# Inferring series resistance and doping from a varactor doubler

A GaAs Schottky varactor turns a 100 GHz input into a 200 GHz output. The task is to find its series resistance $R_s$ and doping $N$ from terminal data.

## The data

These values are made up for the exercise and rounded as data are.

| Quantity | Value | Relative standard uncertainty |
|---|---:|---:|
| power absorbed at $f$, $P_{in}$ | 25.7 mW | 2 % |
| power delivered to the load at $2f$, $P_{out}$ | 16.2 mW | 2 % |
| diode input resistance at $f$, $R_{in}$ | 14.3 Ω | 3 % |
| load resistance at $2f$, $R_L$ | 12.0 Ω | 3 % |

The four errors are independent. The junction area is $A=$ 4 × 10⁻⁷ cm², and the temperature is 300 K. The relative permittivity is set to the static value 12.87 (compiled value, Rakita 2019).

The model is a lossless junction in series with a constant $R_s$. Current flows at $f$ and $2f$ alone.

## Step 1: What may a lossless reactance do with power?

**Predict:** which property of $q(v)$ restricts the powers at different frequencies?

Let $q(v)$ be single-valued, and let $v$ be a smooth function of two phases $\theta_k=2\pi f_kt$, periodic in each, with $f_1,f_2$ positive and incommensurate. Write

$$v=\sum_{m,n}V_{mn}e^{j(m\theta_1+n\theta_2)},\qquad q=\sum_{m,n}Q_{mn}e^{j(m\theta_1+n\theta_2)}.$$

Because $q$ depends on $v$ alone, $q\,\partial v/\partial\theta_1$ is the $\theta_1$-derivative of the periodic function $\int^v q\,dv'$. Its average over both phases therefore vanishes:

$$\sum_{m,n}jm\,V_{mn}Q_{mn}^*=0.$$

Count power absorbed by the reactance as positive. Since $I_{mn}=2\pi j(mf_1+nf_2)Q_{mn}$,

$$P_{mn}=2\,\mathrm{Re}(V_{mn}I_{mn}^*)=4\pi(mf_1+nf_2)\,\mathrm{Im}(V_{mn}Q_{mn}^*).$$

The pairs $(m,n)$ and $(-m,-n)$ contribute equally. Keeping one of each pair and omitting $(0,0)$ gives the first Manley–Rowe relation; the same argument with $\theta_2$ gives the second:

$$\sum\frac{mP_{mn}}{mf_1+nf_2}=0,\qquad \sum\frac{nP_{mn}}{mf_1+nf_2}=0.$$

**Predict:** pump at $f_2$ and apply a signal at $f_1$. What is the gain if the one other frequency exchanging power is $f_1+f_2$?

The first relation gives $-P_{11}/P_{10}=(f_1+f_2)/f_1$. If the other frequency is instead $f_2-f_1>0$, then

$$\frac{P_{10}}{f_1}=\frac{P_{-1,1}}{f_2-f_1}.$$

Power delivered at the difference frequency is thus accompanied by power delivered at $f_1$: the circuit is regenerative.

For a single drive frequency, the one-phase version of the argument gives $\sum_{m\ge1}P_m=0$. In the doubler, all power entering the junction at $f$ leaves it at $2f$.

## Step 2: Find the series resistance

**Predict:** where does the missing power $P_{in}-P_{out}$ go?

It goes into $R_s$. With peak currents $I_1,I_2$, define

$$a=\frac{I_1^2}{2}=\frac{P_{in}}{R_{in}},\qquad b=\frac{I_2^2}{2}=\frac{P_{out}}{R_L}.$$

Then $P_{in}-P_{out}=R_s(a+b)$, so

$$R_s=\frac{P_{in}-P_{out}}{a+b}=\text{3.02}\ \Omega.$$

The power passing through the junction is $P_J=P_{in}-R_sa=P_{out}+R_sb$. Hence

$$\frac{P_{out}}{P_{in}}=\left(1-\frac{R_s}{R_{in}}\right)\frac{R_L}{R_L+R_s}.$$

This ratio is 63.0 % here and tends to 1 as $R_s\to0$ at fixed positive $R_{in}$ and $R_L$.

## Step 3: Find the doping

Now the shape of $q(v)$ matters. Assume uniform doping and a bias that keeps the depletion charge $q_d$ positive and its edge inside the doped layer. With $u$ the reverse voltage plus the built-in potential, Poisson's equation gives

$$u=\frac{q_d^2}{2\kappa},\qquad \kappa=eN\varepsilon A^2.$$

Let $\omega=2\pi f$ and $i_1=I_1\cos\omega t$. The load reactance is taken to cancel that of the mean elastance at $2f$.

**Predict:** which part of $q_d^2$ drives the output?

The square of $(I_1/\omega)\sin\omega t$ produces the voltage $-I_1^2\cos(2\omega t)/(4\kappa\omega^2)$. It drives $i_2=I_2\cos2\omega t$ through $R_s+R_L$:

$$(R_s+R_L)I_2=\frac{I_1^2}{4\kappa\omega^2}.$$

Therefore

$$N=\frac{I_1^2}{4\omega^2e\varepsilon A^2(R_s+R_L)I_2}=\text{9.98 × 10¹⁶}\ \mathrm{cm^{-3}}.$$

## Step 4: Carry the errors through

**Predict:** does a calibration factor common to both powers change $R_s$?

Let $p_1,p_2,r_1,r_2$ be the small relative errors of $P_{in},P_{out},R_{in},R_L$. Set $\alpha=a/(a+b)$, $\beta=1-\alpha$ and $g=P_J/(P_{in}-P_{out})$. Differentiating $R_s$ gives

$$\frac{\delta R_s}{R_s}=g(p_1-p_2)+\alpha r_1+\beta r_2.$$

A common factor has $p_1=p_2$ and cancels. Independent power errors are multiplied by $g=$ 2.13.

For the doping, hold $f$, $A$ and $\varepsilon$ fixed and set $\rho=R_s/(R_s+R_L)$. Differentiating $\ln N$ and inserting $\delta R_s$ gives

$$\frac{\delta N}{N}=\alpha p_1+\left(\beta-\tfrac12\right)p_2-(1+\alpha\rho)r_1+\left(\alpha\rho-\tfrac12\right)r_2.$$

With standard uncertainties $s_p$ for each power and $s_r$ for each resistance, independent terms add in quadrature:

$$\frac{\sigma_{R_s}}{R_s}=\sqrt{2g^2s_p^2+(\alpha^2+\beta^2)s_r^2},$$

$$\frac{\sigma_N}{N}=\sqrt{\left[\alpha^2+\left(\beta-\tfrac12\right)^2\right]s_p^2+\left[(1+\alpha\rho)^2+\left(\alpha\rho-\tfrac12\right)^2\right]s_r^2}.$$

The relative standard uncertainties of $R_s$ and $N$ are plotted against $P_{out}$, with $P_{in}=$ 25.7 mW, $R_{in}=$ 14.3 Ω, $R_L=$ 12.0 Ω, $s_p=$ 2 % and $s_r=$ 3 % held fixed. As $P_{out}$ approaches $P_{in}$, the uncertainty of $R_s$ climbs steeply, because $R_s$ rests on the small difference of the two powers. That of $N$ hardly changes.

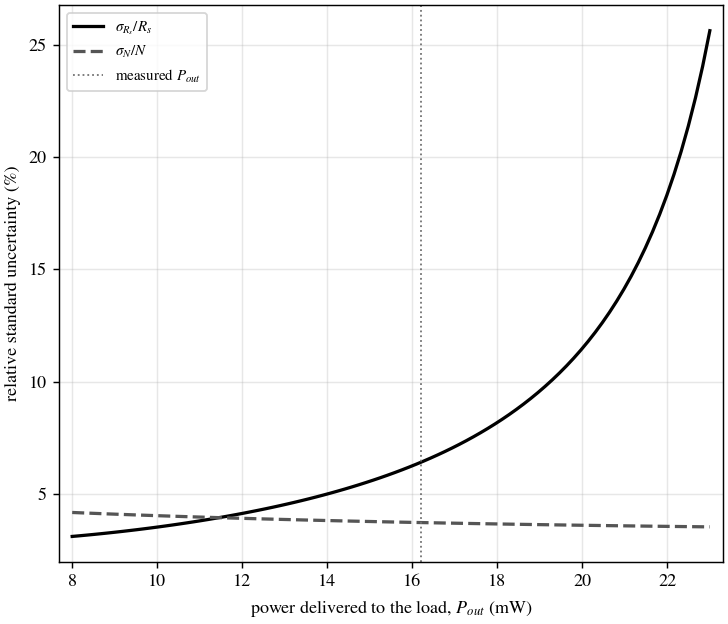

| Inferred parameter | Value | Standard uncertainty |
|---|---:|---:|
| $R_s$ | 3.02 Ω | 0.19 Ω (6.4 %) |
| $N$ | 9.98 × 10¹⁶ cm⁻³ | 3.7 × 10¹⁵ cm⁻³ (3.7 %) |